# Beam-induced deposition of tungsten: rate limits and deposit width

A focused ion beam dissociates molecules adsorbed on a surface, and the fragments that stay behind form a deposit. Two questions matter for process design: which supply limits the growth rate, and how much wider than the beam the deposit becomes. Both follow from one balance equation for the adsorbed precursor. The numbers below are for W(CO)$_6$ under Ga$^+$ ions of 30 keV.

## 1. Model and premises

Let $n$ be the number of adsorbed molecules per area. The gas delivers a flux $J$, of which a fraction $s$ sticks to free sites. The density of sites is $n_0$, the mean residence time is $\tau$, and the beam flux is $f$ in ions per area and time:

$$\frac{dn}{dt}=sJ\left(1-\frac{n}{n_0}\right)-\frac{n}{\tau}-\sigma f n .$$

The cross-section $\sigma$ counts all dissociations caused by one incident ion and assigns them to its landing point. Beam energy enters through $\sigma$. The surface is flat, the gas flux is uniform, and adsorption stops at one layer. Surface diffusion and sputtering are left out until Sections 7 and 8.

Each dissociated molecule adds a volume $V$ to the deposit, so the surface rises at the speed $R=V\sigma f n$.

The beam is Gaussian, with current $I$ and full width at half maximum (FWHM) $w$:

$$f(r)=f_0e^{-r^2/2a^2},\qquad w=2a\sqrt{2\ln2},\qquad f_0=\frac{I}{2\pi a^2e}=\frac{4\ln2\,I}{\pi e w^2}.$$

Here $e$ in the flux formula is the elementary charge. The second form of $f_0$ follows on inserting $a$.

## 2. Steady rate and deposit width

Collect the two coefficients of $n$ that remain without the beam, from site blocking and desorption:

$$k=\frac{sJ}{n_0}+\frac1\tau .$$

The balance becomes $dn/dt=sJ-(k+\sigma f)n$. Setting it to zero gives

$$n=\frac{sJ}{k+\sigma f},\qquad R=\frac{V\,sJ\,\sigma f}{sJ/n_0+1/\tau+\sigma f}.$$

Without the beam the density is $n_r=sJ/k$. Define at the beam centre

$$p=\frac{\sigma f_0}{k},\qquad T=1+p=\frac{n_r}{n(0)} .$$

The depletion $T$ states by what factor the beam lowers the precursor density at its centre.

For the width, write $g=f/f_0$. The rate relative to the centre is

$$\frac{R(r)}{R(0)}=\frac{g(1+p)}{1+pg}.$$

It rises with $g$, so the profile has one peak. Setting it to one half gives $2g(1+p)=1+pg$, hence $g=1/(2+p)=1/(1+T)$. With the Gaussian, $r^2=2a^2\ln(1+T)$. Twice this radius is the FWHM $w_D$ of the growth rate, and dividing by $w$ gives

$$\boxed{\frac{w_D}{w}=\sqrt{\log_2(1+T)}}$$

A thickness grown at the steady rate has the same FWHM.

## 3. Dimensional analysis

The quantities $sJ/n_0$, $1/\tau$ and $\sigma f_0$ are all rates. Three rates form two independent ratios, so a dimensionless result could depend on two numbers. The equation reduces this to one. With $\nu=n/n_r$, $\theta=kt$ and $x=\sigma f/k$,

$$\frac{d\nu}{d\theta}=1-(1+x)\nu .$$

In the steady state $\nu=1/(1+x)$, and therefore

$$\frac{R(0)}{V sJ}=\frac{p}{1+p}=1-\frac1T,\qquad \frac{w_D}{w}=F(p),\qquad F(p)=\sqrt{\log_2(2+p)} .$$

Two processes with equal $p$ have the same relative broadening, whatever their separate fluxes and residence times.

## 4. Numbers for the model process

The gas has temperature 300 K and local pressure $P=$ 1 Pa, and the molecular mass is 351.9 amu. For an ideal gas in equilibrium the impingement flux is $J=P/\sqrt{2\pi m k_BT_g}$, which gives 8110 nm$^{-2}$ s$^{-1}$.

The surface parameters are assumed values of a model:

| Parameter | Assumed value |
|---|---|
| sticking fraction $s$ | 0.5 |
| site density $n_0$ | 2 nm$^{-2}$ |
| residence time $\tau$ | 1 ms |
| cross-section $\sigma$ | 10 nm$^2$ |
| deposited volume $V$ | 0.04 nm$^3$ |

They give $k=$ 3030 s$^{-1}$ and $n_r=$ 1.34 nm$^{-2}$. The reference beam has a current of 1 pA and a FWHM of 100 nm, so $f_0=$ 551 nm$^{-2}$ s$^{-1}$. At this fixed beam width, three currents give:

| $I$ (pA) | $p$ | $T$ | $R(0)$ (nm/s) | $w_D/w$ |
|---|---|---|---|---|
| 0.1 | 0.182 | 1.18 | 25.0 | 1.06 |
| 1 | 1.82 | 2.82 | 105 | 1.39 |
| 10 | 18.2 | 19.2 | 154 | 2.08 |

These rates contain no sputtering; Section 8 adds it.

## 5. Limits of the growth rate

The centre rate is proportional to $V$. In every other parameter $X$, with the rest held fixed, it has the same form:

$$R(0)=R_\infty\frac{X}{X+X_c}.$$

Expanding the fraction on either side of the crossover $X_c$ gives the leading corrections:

$$R(0)\approx R_\infty\frac{X}{X_c}\left(1-\frac{X}{X_c}\right)\ \ (X\ll X_c),\qquad R(0)\approx R_\infty\left(1-\frac{X_c}{X}\right)\ \ (X\gg X_c).$$

At $X=X_c$ the rate is half of $R_\infty$. Rearranging the steady rate for each parameter yields:

| $X$ | $X_c$ | $R_\infty$ |
|---|---|---|
| $f_0$ | $k/\sigma$ | $VsJ$ |
| $\sigma$ | $k/f_0$ | $VsJ$ |
| $J$ | $n_0(1/\tau+\sigma f_0)/s$ | $Vn_0\sigma f_0$ |
| $s$ | $n_0(1/\tau+\sigma f_0)/J$ | $Vn_0\sigma f_0$ |
| $n_0$ | $sJ/(1/\tau+\sigma f_0)$ | $VsJ\sigma f_0/(1/\tau+\sigma f_0)$ |
| $\tau$ | $1/(sJ/n_0+\sigma f_0)$ | $VsJ\sigma f_0/(sJ/n_0+\sigma f_0)$ |

The first row separates two familiar regimes. At small flux, $R(0)\approx V\sigma f_0n_r$: growth is limited by the ions. At large flux, $R(0)\approx VsJ$: every molecule that sticks is dissociated, and growth is limited by the gas.

For the reference process the crossovers are:

- **Current**, at fixed beam width: 0.550 pA. The reference current lies above it.
- **Pressure**, from $J_c$ at fixed temperature: 3.21 Pa. The reference pressure lies below it.
- **Residence time:** 0.133 ms.
- **Site density:** 0.623 nm$^{-2}$.
- **Sticking fraction:** 1.61. This exceeds 1, so the large-$s$ regime cannot be reached under these conditions.

## 6. Limits of the deposit width

### Weak and strong depletion

For small $p$, $\ln(2+p)\approx\ln2+p/2$. Taking the square root gives

$$\frac{w_D}{w}\approx1+\frac{p}{4\ln2}.$$

For large $p$, $\ln(2+p)\approx\ln p+2/p$, and

$$\frac{w_D}{w}\approx\sqrt{\log_2p}\left(1+\frac{1}{p\ln p}\right).$$

The two terms in $2+p$ are equal at $p=2$, where $w_D/w=\sqrt2$. This width crossover lies at twice the flux of the rate crossover $p=1$. The reference beam sits between the two.

Broadening grows slowly once depletion is strong: doubling $1+T$ adds one to $(w_D/w)^2$.

### Gas supply and residence time

Let $c=sJ\tau/n_0$ compare adsorption with desorption. Then

$$p=\frac{\sigma f_0\tau}{1+c}=\frac{\sigma f_0n_0}{sJ}\,\frac{c}{1+c}.$$

The crossover is $c=1$; the reference process has $c=$ 2.03.

**Small $J$.** The width does not grow without bound, because desorption still sets a loss rate. With $p_0=\sigma f_0\tau$,

$$\left(\frac{w_D}{w}\right)^2\approx\log_2(2+p_0)-\frac{p_0\,c}{(2+p_0)\ln2}.$$

The limit for the reference beam is $w_D/w=$ 1.71.

**Large $J$.** Here $p\approx\sigma f_0n_0/(sJ)$ is small, and $w_D/w\approx1+\sigma f_0n_0/(4\ln2\,sJ)$. More gas brings the deposit back to the beam width.

**Small $\tau$.** Here $p\approx\sigma f_0\tau$, and $w_D/w\approx1+\sigma f_0\tau/(4\ln2)$. The deposit is narrow, but the rate falls in proportion to $\tau$.

**Large $\tau$.** With $p_\infty=\sigma f_0n_0/(sJ)$,

$$\left(\frac{w_D}{w}\right)^2\approx\log_2(2+p_\infty)-\frac{p_\infty}{c\,(2+p_\infty)\ln2}.$$

The limit for the reference beam is $w_D/w=$ 1.50.

The sticking fraction acts on the width as $J$ does. A small $n_0$ gives the large-$J$ form, and a large $n_0$ gives the small-$J$ form.

### Beam width at fixed current

Focusing raises $f_0$ as $1/w^2$. Hence

$$p=\frac{w_c^2}{w^2},\qquad w_c^2=\frac{4\ln2\,\sigma I}{\pi e k},\qquad w_D=w\sqrt{\log_2\left(2+\frac{w_c^2}{w^2}\right)}.$$

For the reference current $w_c=$ 135 nm. A wide beam, $w\gg w_c$, gives

$$w_D\approx w+\frac{w_c^2}{4\ln2\,w}.$$

A narrow beam, $w\ll w_c$, gives $w_D\approx w\sqrt{2\log_2(w_c/w)}$, which tends to zero with $w$.

Does tighter focus narrow the deposit throughout? Differentiation gives

$$\ln2\,\frac{d(w_D^2)}{d(w^2)}=\ln(2+p)-\frac{p}{2+p}.$$

The right side equals $\ln2$ at $p=0$, and its derivative in $p$ is $p/(2+p)^2\ge0$. It is therefore positive, and $w_D$ decreases whenever $w$ decreases. The relative broadening $w_D/w$ increases at the same time.

## 7. Dwell time and surface diffusion

### Short dwell

Suppose each dwell starts on a replenished surface, $n=n_r$. With $K=k+\sigma f$ and the steady density $n_s=sJ/K$, the balance gives $n(t)=n_s+(n_r-n_s)e^{-Kt}$. The thickness after time $t$ is

$$h=V\sigma f\left[n_st+(n_r-n_s)\frac{1-e^{-Kt}}{K}\right].$$

For $Kt\ll1$ this becomes $h\approx V\sigma f n_rt(1-\sigma ft/2)$. Put $\epsilon=\sigma f_0t$. Half height requires $g(1-\epsilon g/2)=\tfrac12(1-\epsilon/2)$, so $g\approx\tfrac12(1-\epsilon/4)$ and

$$\frac{w_D}{w}\approx1+\frac{\epsilon}{8\ln2}.$$

The crossover to steady growth at the centre lies at $t=1/(k+\sigma f_0)$, which is 0.117 ms here. For a dwell of 0.02 ms the leading form gives 1.020, and the half height of the full expression gives 1.020. The steady value is 1.390.

### Diffusion

Surface diffusion adds $D\nabla^2n$ to the balance. It introduces one more dimensionless number,

$$z=\frac{ka^2}{2D}.$$

**Small $D$.** Insert the diffusion-free density into the Laplacian. At the centre this gives $\nabla^2n/n=2p/[a^2(1+p)]$. Dividing $D\nabla^2n$ by the local relaxation rate $k(1+p)$ gives the leading gain in density:

$$\frac{\delta n}{n}=\frac1z\,\frac{p}{(1+p)^2}.$$

The gain vanishes for weak and for strong depletion and is largest at $p=1$.

**Any $D$, small $p$.** To first order in $p$, the beam removes molecules at the rate $\sigma fn_r$. A Gaussian deficit created at one instant spreads from variance $a^2$ to $a^2+2Dt$ per axis, while it decays as $e^{-kt}$. Summing over past instants gives the relative deficit at the centre:

$$\frac{n_r-n(0)}{n_r}=p\,Q(z),\qquad Q(z)=\int_0^\infty\frac{e^{-u}}{1+u/z}\,du .$$

For large $z$, $Q\approx1-1/z$, in agreement with the previous result at small $p$. For small $z$, $Q\approx z[\ln(1/z)-\gamma]$, where $\gamma$ is Euler's constant. At $z=1$, $Q=$ 0.596.

**Large $D$, any $p$.** The true removal rate $\sigma fn$ does not exceed $\sigma fn_r$, so $pQ$ bounds the deficit from above. Because $Q\to0$ as $D\to\infty$, the density becomes uniform and $w_D/w\to1$.

The crossover $z=1$ corresponds to $D=ka^2/2=$ 2.73 × 10⁻⁸ cm$^2$/s for the reference beam.

## 8. Sputtering by the ion beam

Now let each ion also remove a volume $v_s$, independent of coverage and slope, with diffusion again absent. The net rate is $R-v_sf$. In scaled form,

$$\frac{R_{net}}{VsJ}=\frac{x}{1+x}-\frac{x}{G},\qquad G=\frac{V\sigma n_r}{v_s},\qquad x=\frac{\sigma f}{k}.$$

The number $G$ compares the volume deposited per ion on an undepleted surface with the volume removed. For $G\le1$ no flux gives net growth. For $G>1$ there are three regimes:

- **Rising rate,** $x<\sqrt G-1$: more flux increases net growth.
- **Falling rate,** $\sqrt G-1<x<G-1$: more flux reduces it.
- **Net removal,** $x>G-1$: the beam mills the surface.

The first boundary follows from a zero derivative, $1/(1+x)^2=1/G$. The maximum net rate is $VsJ(1-1/\sqrt G)^2$.

For $p<\sqrt G-1$ the net profile keeps its peak at the centre. Expanding its half-height condition to first order in $1/G$ gives

$$\left(\frac{w_D}{w}\right)^2\approx\log_2(2+p)+\frac{2p(1+p)^2}{G\,(2+p)^2\ln2}.$$

Sputtering removes the fraction $(1+x)/G$ of the growth, which is larger at the peak than on the flanks, so the correction is positive.

With an assumed removal of $v_s=$ 0.05 nm$^3$ per ion, $G=$ 10.7. The centre rate peaks at 1.25 pA and changes sign at 5.34 pA. The reference beam is in the rising regime, with a net centre rate of 77.1 nm/s. Solving the half-height condition numerically gives $w_D/w=$ 1.51, compared with 1.39 without sputtering.

With sputtering, the centre rate passes through a maximum and then falls below zero, whereas without sputtering it keeps rising towards the gas-supply limit $VsJ$. Both rates are plotted against the beam current at a fixed beam width of 100 nm and a gas pressure of 1 Pa, with $v_s=$ 0.05 nm$^3$ for the sputtering curve.

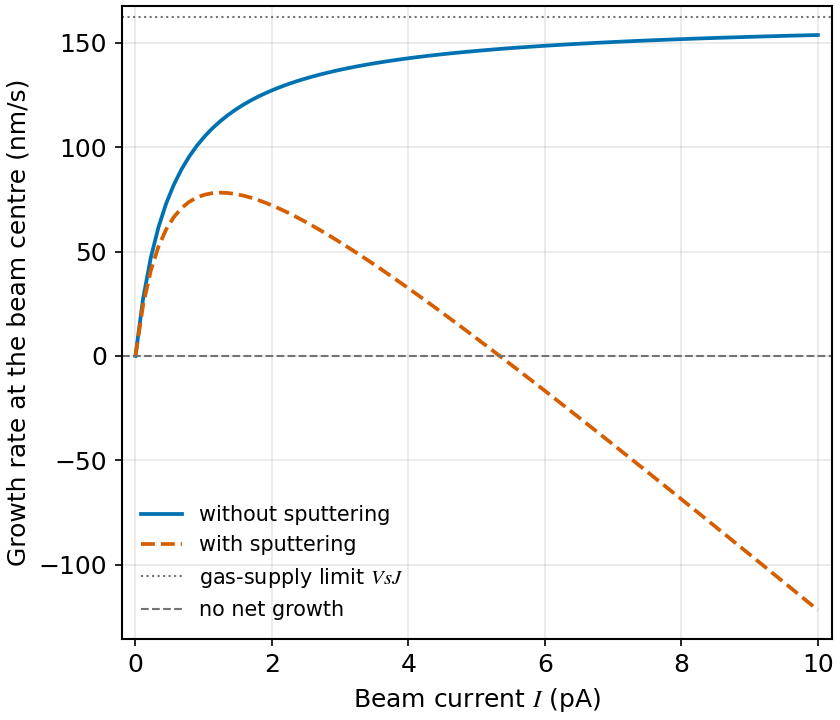

At 10 pA the model mills at the beam centre, although the sputter-free table shows growth there. To use that current for deposition within this model, reduce $p$ below $G-1$ by widening the beam, or raise the gas flux, which lowers $p/(G-1)$ as long as $G>1$.